# Landau levels of the Kane model, from the gap to the massless limit

**Lecturer:** Our conventions: the electron has charge $-e$ and free mass $m$, the field $B>0$ points along $z$, $\hbar\mathbf k=\mathbf p+e\mathbf A$, and $l^2=\hbar/(eB)$. Energy $E$ is counted from the conduction edge. The $p$-like valence states split into a $j=3/2$ edge at $-E_g$ and a $j=1/2$ edge at $-E_g-\Delta$, with $\Delta>0$. One real constant $P$, an energy times a length, couples the conduction band to the valence states. Remote bands, inversion asymmetry and, except in the g factor of Problem 3, free-electron terms are dropped.

## Problem 1. Eliminate the valence bands

*Let $\psi$ be the conduction spinor and $\phi_j$, $j=x,y,z$, the valence spinors. With the phases of the $p$ states chosen to make the coupling $Pk_j$, the model reads*

$$E\psi=P\sum_j k_j\phi_j,\qquad \Big(E+E_g+\tfrac{\Delta}{3}-\tfrac{\Delta}{3}\,\mathbf L\cdot\boldsymbol\sigma\Big)\phi=P\,\mathbf k\,\psi .$$

*Find the equation for $\psi$ alone.*

**Student:** You want me to invert a six-by-six matrix with operators on the right?

**Lecturer:** The matrix contains no $\mathbf k$, so it can be inverted first. In the Cartesian basis $(L_k)_{ij}=-i\epsilon_{kij}$, and $\sigma_i\sigma_j=\delta_{ij}+i\sum_k\epsilon_{ijk}\sigma_k$. Hence

$$(\mathbf L\cdot\boldsymbol\sigma)_{ij}=\delta_{ij}-\sigma_i\sigma_j .$$

The matrix with blocks $\sigma_i\sigma_j$ squares to three times itself, so its eigenvalues are 0 and 3. Thus $\mathbf L\cdot\boldsymbol\sigma$ equals 1 for $j=3/2$ and $-2$ for $j=1/2$. The projectors are $\delta_{ij}-\sigma_i\sigma_j/3$ and $\sigma_i\sigma_j/3$.

**Student:** Then each projector gets its own denominator. Inserting $\phi$ into the first equation gives

$$E\psi=P^2\left[\frac{k^2}{E+E_g}-\frac{\Delta\,(\boldsymbol\sigma\cdot\mathbf k)^2}{3(E+E_g)(E+E_g+\Delta)}\right]\psi .$$

**Lecturer:** Correct, for $E$ different from $-E_g$ and $-E_g-\Delta$. I kept the order of the $k_j$, because in a field they do not commute.

## Problem 2. Switch on the field

*Find the Landau levels at wave number $k_z$ along the field.*

**Student:** I would replace $(\boldsymbol\sigma\cdot\mathbf k)^2$ by $k^2$. Spin has no Zeeman term here, since you dropped it.

**Lecturer:** Test that with the commutator. From $\hbar\mathbf k=\mathbf p+e\mathbf A$,

$$[k_x,k_y]=-\frac{ieB}{\hbar}=-\frac{i}{l^2},\qquad (\boldsymbol\sigma\cdot\mathbf k)^2=k^2+i\sigma_z[k_x,k_y]=k^2+\frac{\sigma_z}{l^2}.$$

**Student:** So spin-orbit coupling produces a Zeeman term of its own. And $k_x^2+k_y^2$ is an oscillator with eigenvalues $(2n+1)/l^2$, $n=0,1,2,\dots$

**Lecturer:** Both $k^2$ and $\sigma_z$ are now diagonal. Let $s=\pm1$ be the eigenvalue of $\sigma_z$ on $\psi$. The coefficient of $k^2$ combines as

$$\frac{1}{E+E_g}-\frac{\Delta}{3(E+E_g)(E+E_g+\Delta)}=\frac{E+E_g+2\Delta/3}{(E+E_g)(E+E_g+\Delta)} ,$$

and clearing denominators gives

$$\boxed{E(E+E_g)(E+E_g+\Delta)=P^2\Big(k_z^2+\frac{2n+1}{l^2}\Big)\Big(E+E_g+\frac{2\Delta}{3}\Big)-s\,\frac{P^2\Delta}{3l^2}}$$

**Student:** The label $s$ can't be the spin of the whole state. The valence part can contain both spins.

**Lecturer:** Right: $s$ labels the conduction component, and so does $n$.

## Problem 3. Read off the g factor

*For $E_g>0$ define, at $k_z=0$ and fixed $n$,*

$$g^*=\lim_{B\to0}\frac{E_{n,+}-E_{n,-}}{\mu_BB},\qquad \mu_B=\frac{e\hbar}{2m},$$

*on the conduction branch, where $E\to0$. The free electron has $g=2$ in this convention. Find $g^*$ in terms of $E_P=2mP^2/\hbar^2$.*

**Student:** The equation is cubic. Do I need its roots?

**Lecturer:** You need them to first order in $B$. The right side is proportional to $B$ and $E_g(E_g+\Delta)$ is finite, so $E$ is of order $B$. Set $E=0$ in every other factor:

$$E_{n,s}=\frac{P^2}{l^2}\,\frac{(2n+1)(E_g+2\Delta/3)-s\Delta/3}{E_g(E_g+\Delta)}+O(B^2).$$

**Student:** Since $P^2/l^2=E_P\,\mu_BB$, the difference of $s=+1$ and $s=-1$ contributes $-2E_P\Delta/[3E_g(E_g+\Delta)]$. Now the free-electron terms come back. Why may I add them to the conduction band and forget the valence bands?

**Lecturer:** In the conduction band they add $\mu_BB(2n+1+s)$, which is of first order. In the valence bands they change the denominators by terms of order $B$. Those denominators already stand under $P^2/l^2$, so the effect on $E$ is of order $B^2$. Therefore

$$\boxed{g^*=2-\frac{2E_P\Delta}{3E_g(E_g+\Delta)}}$$

**Student:** Let $E_g\to0$ and this diverges. Is the spin splitting infinite in a gapless crystal?

**Lecturer:** The derivation let $B\to0$ at fixed $E_g$, so that $|E|\ll E_g$. At $E_g=0$ that premise is gone, and we return to the cubic.

## Problem 4. Close the gap

*Set $E_g=0$ and let $\Delta\to\infty$ at fixed $E$, $k_z$ and $B$. Find the levels with $E\neq0$.*

**Student:** Dividing the cubic by $\Delta$ and taking the limit, I get

$$E^2=\frac{2P^2}{3}\Big(k_z^2+\frac{2n+1}{l^2}\Big)-s\,\frac{P^2}{3l^2}.$$

**Lecturer:** Take out the common factor:

$$\boxed{E=\pm\hbar v\sqrt{k_z^2+\frac{2n+1-s/2}{l^2}},\qquad \hbar v=\sqrt{\tfrac23}\,P}$$

Without a field the same limit gives $E=\pm\hbar v|\mathbf k|$, so $v$ is the velocity on the cone.

**Student:** And the infinite g factor?

**Lecturer:** At $k_z=0$ the positive levels obey

$$E_{n,-}-E_{n,+}=\frac{\hbar v}{l}\left(\sqrt{2n+\tfrac32}-\sqrt{2n+\tfrac12}\right)\propto\sqrt B .$$

The splitting is finite. Its ratio to $\mu_BB$ grows as $1/\sqrt B$ when $B\to0$, so at $E_g=0$ there is no finite $g^*$.

The gap $E_g$ is varied in the plot of the splitting $E_{0,-}-E_{0,+}$ at $k_z=0$, with $B=$ 2 T and the assumed values $E_P=$ 18 eV and $\Delta=$ 1 eV held fixed. At large gaps the cubic approaches the first-order result of Problem 3, without free-electron terms. As the gap closes, the first-order result diverges, while the cubic levels off just below the massless limit.

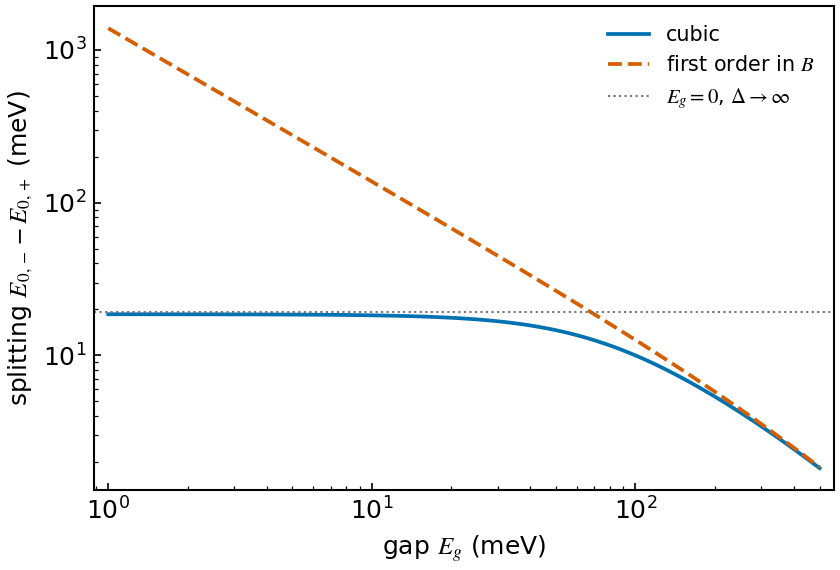

## Problem 5. Apply it to gapless Hg$_{1-x}$Cd$_x$Te

*Model Hg$_{1-x}$Cd$_x$Te at $x=$ 0.17 by setting $E_g=0$ there. Assume $E_P=$ 18 eV and $\Delta=$ 1 eV. Find the lowest positive levels at $B=$ 2 T and $k_z=0$, and test the limit $\Delta\to\infty$ against the cubic.*

**Student:** From $P^2=\hbar^2E_P/(2m)$ I get $v=\sqrt{E_P/(3m)}$, which is 1.03 × 10⁶ m/s. The magnetic length is 18.1 nm, so the energy scale $\varepsilon_0=\hbar v/l$ is 37.3 meV.

**Lecturer:** With $P^2/l^2=\tfrac32\varepsilon_0^2$, the cubic at $E_g=0$ and $k_z=0$ becomes

$$E^2(E+\Delta)=\tfrac32\varepsilon_0^2\left[(2n+1)\Big(E+\tfrac{2\Delta}{3}\Big)-\tfrac{s\Delta}{3}\right].$$

Its positive roots stand beside the limiting values:

| $(n,s)$ | $E/\varepsilon_0$ for $\Delta\to\infty$ | $E$ for $\Delta\to\infty$ (meV) | $E$ at the assumed $\Delta$ (meV) |
|---|---|---|---|
| $(0,+)$ | $\sqrt{1/2}$ | 26.4 | 27.0 |
| $(0,-)$ | $\sqrt{3/2}$ | 45.6 | 45.6 |
| $(1,+)$ | $\sqrt{5/2}$ | 58.9 | 60.3 |
| $(1,-)$ | $\sqrt{7/2}$ | 69.7 | 70.4 |

**Student:** The second row does not move. Did you forget to recalculate it?

**Lecturer:** Put $n=0$, $s=-1$ into the bracket. It becomes $E+\Delta$, which cancels the factor on the left. What remains is $E^2=\tfrac32\varepsilon_0^2$ for any $\Delta$.

**Student:** Then for $n=0$, $s=+1$ the bracket is $E+\Delta/3$, and

$$E^2=\frac{\varepsilon_0^2}{2}\,\frac{1+3E/\Delta}{1+E/\Delta}.$$

For $E>0$ the fraction exceeds 1, so the level rises, here by 2.6 percent. For $-\Delta/3<E<0$ it is below 1. The negative partner should lie closer to zero.

**Lecturer:** It does: the cubic puts it at −25.7 meV. A finite $\Delta$ thus breaks the symmetry between $E$ and $-E$ that the massless limit has.

**Student:** What photon energy matches the step from $(0,+)$ to $(1,+)$?

**Lecturer:** The level separation is 32.6 meV in the limit and 33.2 meV at the assumed $\Delta$. In the limit it scales as $\varepsilon_0\propto\sqrt B$, so four times the field doubles it. These energies belong to the model with its assumed $E_P$ and $\Delta$; the levels themselves follow from

$$E_{n,s}=\pm\sqrt{\frac{E_P}{3m}}\,\sqrt{\hbar eB\,\Big(2n+1-\frac s2\Big)}\qquad(E_g=0,\ \Delta\to\infty,\ k_z=0).$$